# Why is the ion–neutral yield formula linear in the coverage when two Cl atoms leave with each Ge atom?

## Question

I am modelling the etching of Ge by Cl atoms under 75 eV Ar⁺ bombardment. In the coverage model, a reactive coverage $q$ is fed at the rate $sG_n(1-q)$ and removed at the rate $xY_0G_iq$. Here $G_n$ and $G_i$ are the neutral and ion fluxes, $s$ is the sticking probability, $Y_0$ is the yield of a saturated surface, and each removed Ge atom consumes $x$ adsorbed Cl atoms. Equating the two rates gives the steady yield per ion,

$$Y=Y_0q=\frac{Y_0}{1+\dfrac{xY_0G_i}{sG_n}}.\tag{1}$$

I assume that the product is GeCl₂, so $x$ = 2. But if an ion needs two Cl atoms to make a product, why is the removal rate proportional to $q$ and not to $q^2$? Is there a small model, with whole atoms that arrive singly and leave in pairs, that gives (1) exactly? What would $q$ mean in it?

## Answer

One surface cell with three states gives (1) for $x=2$, and a cell with $x+1$ states gives it for any $x$. In this model $q$ is the probability that a cell holds a complete set of Cl atoms. The need for two atoms is already contained in that definition, so $q$ is not squared.

### 1. The model

Divide the surface into equal cells of area $A$, each exposing one Ge atom. The state of a cell is the number $n=0,1,\dots,x$ of Cl atoms it holds, and a cell with $n=x$ is called full. The premises are these:

1. Cl atoms and ions arrive as independent Poisson streams, with constant fluxes $G_n$ and $G_i$ per unit surface area.
2. A Cl atom that strikes a cell with $n<x$ sticks with probability $s$, whatever the value of $n$. A full cell reflects it.
3. Ions remove the Ge atom of a full cell, together with its $x$ Cl atoms, with a cross-section $\sigma$ that is independent of the other cells. This uncovers a bare Ge atom, so the cell returns to $n=0$.
4. Nothing else changes a cell. There is no physical sputtering of unfilled cells, no thermal desorption, no etching without ions, no hopping between cells and no redeposition.

The yield $Y$ is the mean number of Ge atoms removed per incident ion. If every cell is full, an ion removes $\sigma/A$ atoms on average, so $Y_0=\sigma/A$. The two transition rates of a cell are then

$$a=sG_nA,\qquad b=\sigma G_i=Y_0G_iA,\tag{2}$$

with $a$ for each step $n\to n+1$ and $b$ for the step $x\to0$.

For $Y_0>1$ one ion must be able to clear several cells. The rates of a given cell still do not depend on the states of its neighbours, so the probabilities of that one cell obey a closed set of equations.

No smaller set of states can do the job if each state is to have a definite number of Cl atoms. That number drops by $x$ in a removal and climbs back in steps of one, so it passes through at least $x+1$ values.

### 2. Three states, solved

For $x=2$ the cell runs round the ring

$$\mathrm{Ge}\xrightarrow{\;a\;}\mathrm{GeCl}\xrightarrow{\;a\;}\mathrm{GeCl_2}\xrightarrow{\;b\;}\text{next Ge}.$$

Let $p_n$ be the probability of state $n$. The master equation is

$$\frac{d}{dt}\begin{pmatrix}p_0\\p_1\\p_2\end{pmatrix}=\begin{pmatrix}-a&0&b\\a&-a&0\\0&a&-b\end{pmatrix}\begin{pmatrix}p_0\\p_1\\p_2\end{pmatrix}.\tag{3}$$

In the steady state the same probability current $J$ passes through each link:

$$ap_0=ap_1=bp_2=J.$$

The normalisation $p_0+p_1+p_2=1$ gives

$$p_0=p_1=\frac{b}{a+2b},\qquad p_2=\frac{a}{a+2b},\qquad J=\frac{ab}{a+2b}.\tag{4}$$

Each turn of the ring removes one Ge atom, and $G_iA$ ions fall on a cell per unit time. With (2),

$$Y=\frac{J}{G_iA}=Y_0p_2=\frac{Y_0}{1+2b/a}=\frac{Y_0}{1+\dfrac{2Y_0G_i}{sG_n}}.\tag{5}$$

This is (1) with $x=2$. No probability was factorised or dropped on the way, so the result is exact under premises 1–4. The factor 2 counts the two adsorption steps in the ring.

### 3. Any $x$, and the general statement

For a ring of $x+1$ states, equal currents give $p_n=J/a$ for each of the $x$ unfilled states and $p_x=J/b$ for the full one. Normalising,

$$\frac1J=\frac xa+\frac1b.\tag{6}$$

The right side is the mean duration of one cycle: $x$ waits for a Cl atom that sticks, followed by one wait for an ion that removes the product. Multiplying by $G_iA$ gives

$$\frac1Y=\frac1{Y_0}+\frac xs\,\frac{G_i}{G_n},\tag{7}$$

which is (1) inverted. A plot of $1/Y$ against $G_i/G_n$ is a straight line with intercept $1/Y_0$ and slope $x/s$. Steady yields therefore fix the ratio $x/s$, but not $x$ and $s$ separately.

The ring also reproduces the two rates from which you started. Let $m=\sum_n np_n$ be the mean number of Cl atoms in a cell. It rises by one at the rate $a$ in every unfilled state and falls by $x$ at the rate $b$ in the full state. With $q\equiv p_x$, at any time,

$$\frac1A\frac{dm}{dt}=\frac{a(1-q)-xbq}{A}=sG_n(1-q)-xY_0G_iq.\tag{8}$$

The two terms are the feed and the removal of the coverage model, counted in Cl atoms per unit area and time. Setting $dm/dt=0$ gives

$$q=\frac1{1+z},\qquad z\equiv\frac{xY_0G_i}{sG_n}=\frac{x/a}{1/b}.\tag{9}$$

Thus $z$ is the time spent filling a cell divided by the time a full cell waits for removal. Its two limits are:

- **Saturation, $z\to0$.** The cells are full, $Y\to Y_0$, and the flux of removed Ge atoms, $\Phi=YG_i$, tends to $Y_0G_i$.
- **Neutral starvation, $z\to\infty$.** The flux $\Phi$ tends to $sG_n/x$. Every $x$ atoms that stick remove one Ge atom, and $Y_0$ drops out.

Between them, differentiating $1/\Phi=1/(Y_0G_i)+x/(sG_n)$ gives

$$\frac{\partial\ln\Phi}{\partial\ln G_i}=q,\qquad\frac{\partial\ln\Phi}{\partial\ln G_n}=1-q.\tag{10}$$

The fraction of full cells is therefore also the logarithmic sensitivity of the etch rate to the ion flux.

### 4. The coverage $q$ is not the chlorine content

Define the filling $\theta=m/x$, the Cl content as a fraction of its maximum. In the steady state each unfilled state has probability $(1-q)/x$, so

$$\theta=q+\frac{1-q}{x^2}\sum_{n=0}^{x-1}n=q+(1-q)\frac{x-1}{2x}.\tag{11}$$

For $x=1$ the two quantities coincide. For $x=2$,

$$\theta=\frac{1+3q}{4}.$$

Under starvation $q\to0$ while $\theta\to1/4$: half of the cells hold a single Cl atom, which by premise 4 stays until a partner arrives.

The expectation of a square comes from giving each cell two slots that are occupied independently, each with probability $\theta$. A cell would then be full with probability $\theta^2$. In the ring, however,

$$q-\theta^2=\frac{(1-q)(9q-1)}{16},\tag{12}$$

which vanishes at $q=1/9$ and $q=1$ and nowhere else. Apart from those two points, the occupations of the two slots are correlated.

### 5. Numbers

Take the following assumed parameters: $x$ = 2 Cl atoms per removed Ge atom, a saturated yield $Y_0$ = 2 for Ar⁺ at 75 eV, a sticking probability $s$ = 0.5, and a cell area $A$ = 0.2 nm². The ion energy enters through the assumed $Y_0$, which corresponds to $\sigma$ = 0.400 nm². All the results below belong to this model and are not measured properties of Ge.

Let the ion flux be 1.0 × 10¹⁵ cm⁻² s⁻¹ and the Cl flux 1.0 × 10¹⁶ cm⁻² s⁻¹. Equation (2) gives $a$ = 10 s⁻¹ and $b$ = 4 s⁻¹.

A cell takes on average 0.200 s to fill and then waits 0.250 s for removal. One cycle lasts 0.450 s, during which 0.900 ions fall on the area $A$ on average.

Solving (3) for its steady state gives $p_0=p_1$ = 0.222 and $p_2$ = 0.556, hence a yield $J/(G_iA)$ = 1.11. The general formula (1), with $z$ = 0.800, gives the same value, $Y$ = 1.11. The flux of removed Ge is 1.11 × 10¹⁵ cm⁻² s⁻¹.

For other flux ratios, (9) and (11) give:

| $G_n/G_i$ | $z$ | full cells $q$ | filling $\theta$ | yield $Y$ |
|---|---|---|---|---|
| 1 | 8 | 0.111 | 0.333 | 0.222 |
| 4 | 2 | 0.333 | 0.500 | 0.667 |
| 10 | 0.800 | 0.556 | 0.667 | 1.11 |
| 40 | 0.200 | 0.833 | 0.875 | 1.67 |
| 100 | 0.0800 | 0.926 | 0.944 | 1.85 |

The yield reaches $Y_0/2$ at $z=1$, that is, at $G_n/G_i=xY_0/s$ = 8.0. Reaching nine tenths of $Y_0$ takes $z=1/9$, or a flux ratio of 72.

### 6. The same steady state, a different transient

Equation (8) has $m$ on the left and $q$ on the right, so for $x>1$ it is not a closed equation in time. A model with a single coverage closes it by putting $m=xq$. For $x=2$ and an initially bare surface, that model gives

$$q(t)=q_\infty\left(1-e^{-\kappa t}\right),\qquad\kappa=\frac a2+b,\tag{13}$$

where $q_\infty=a/(a+2b)$ is the steady value.

The matrix in (3) has the eigenvalue zero and two further eigenvalues, which obey

$$\lambda^2+(2a+b)\lambda+a(a+2b)=0.$$

Both coefficients are positive, so both roots have negative real parts and every initial state relaxes to (4). For $b<4a$ the roots are $-\gamma\pm i\omega$, with

$$\gamma=a+\frac b2,\qquad\omega=\frac12\sqrt{b(4a-b)}.$$

A bare surface has $q(0)=0$ and $\dot q(0)=ap_1-bp_2=0$, which fixes the solution:

$$q(t)=q_\infty\left[1-e^{-\gamma t}\left(\cos\omega t+\frac\gamma\omega\sin\omega t\right)\right].\tag{14}$$

The ring starts as $q\simeq a^2t^2/2$, because two atoms must arrive before a cell is full, whereas (13) starts as $q\simeq at/2$.

At the fluxes of section 5, $\kappa$ = 9 s⁻¹, $\gamma$ = 12 s⁻¹ and $\omega$ = 6 s⁻¹. After 0.1 s the ring has reached a fraction 0.411 of its steady yield, and the single-coverage model a fraction 0.593. Agreement with (1) therefore does not determine the time dependence.

### 7. Which premises carry the result

**Sticking that depends on the state.** Replace $s$ in premise 2 by a probability $s_n>0$ for the step $n\to n+1$. The current is still the same in every link, so the waiting times still add:

$$\frac1Y=\frac1{Y_0}+\frac{G_i}{G_n}\sum_{n=0}^{x-1}\frac1{s_n}.\tag{15}$$

Equation (1) survives, with $s$ replaced by the harmonic mean of the $s_n$.

For example, let each of the two slots take up half the cell, and let an occupied slot reflect Cl. Then $s_0=s$ and $s_1=s/2$, with harmonic mean $2s/3$. Keeping the definition (9) of $z$, this slot-blocking model has

$$Y=\frac{Y_0}{1+3z/2}.\tag{16}$$

**Reshuffling of the adsorbate.** Keep the slot blocking, and also drop the ban on hopping. Suppose that the Cl atoms are redistributed at random over the slots of a large surface between successive events. The slots are now independent, so a cell is full with probability $\theta^2$ and gains Cl at the mean rate $a(1-\theta)$. The balance $a(1-\theta)=2b\theta^2$ reads $1-\theta=z\theta^2$. Its positive root gives

$$\theta=\frac{2}{1+\sqrt{1+4z}},\qquad\frac{Y_0}{Y}=\frac1{\theta^2}=z+\frac12+\sqrt{z+\frac14}.\tag{17}$$

This is the quadratic removal law of your question. With the same assumed parameters, the three models give these yields:

| $G_n/G_i$ | ring, (1) | slot blocking, (16) | reshuffled, (17) |
|---|---|---|---|
| 1 | 0.222 | 0.154 | 0.176 |
| 10 | 1.11 | 0.909 | 0.860 |
| 100 | 1.85 | 1.79 | 1.73 |

The reshuffled model shares both limits of (1), namely $Y\to Y_0$ for $z\to0$ and $Y\simeq Y_0/z$ for $z\to\infty$. In between its yield is lower, since $\sqrt{z+1/4}>1/2$ for $z>0$. At $z=1$ it has $Y/Y_0$ = 0.382 in place of $1/2$.

The two limits therefore cannot distinguish these mechanisms, but the shape of $1/Y$ against $G_i/G_n$ can. It is curved for the reshuffled adsorbate, and it is a straight line for a cell that fills one atom at a time and is emptied when full.

How large is the curvature that would reveal reshuffling? The plot shows $1/Y$ against $G_i/G_n$ for the three models, with $x$ = 2, $Y_0$ = 2 and $s$ = 0.5. The ring and slot blocking give straight lines from the common intercept $1/Y_0$, while the reshuffled curve starts more steeply than either and bends only gently, crossing the slot-blocking line at $G_i/G_n$ = 0.25.

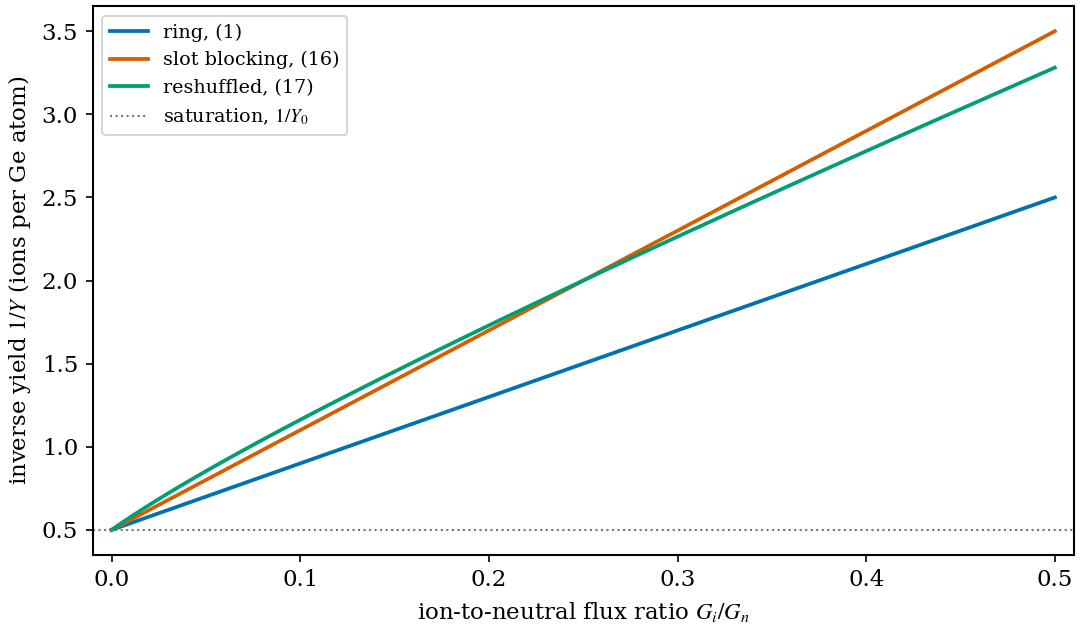

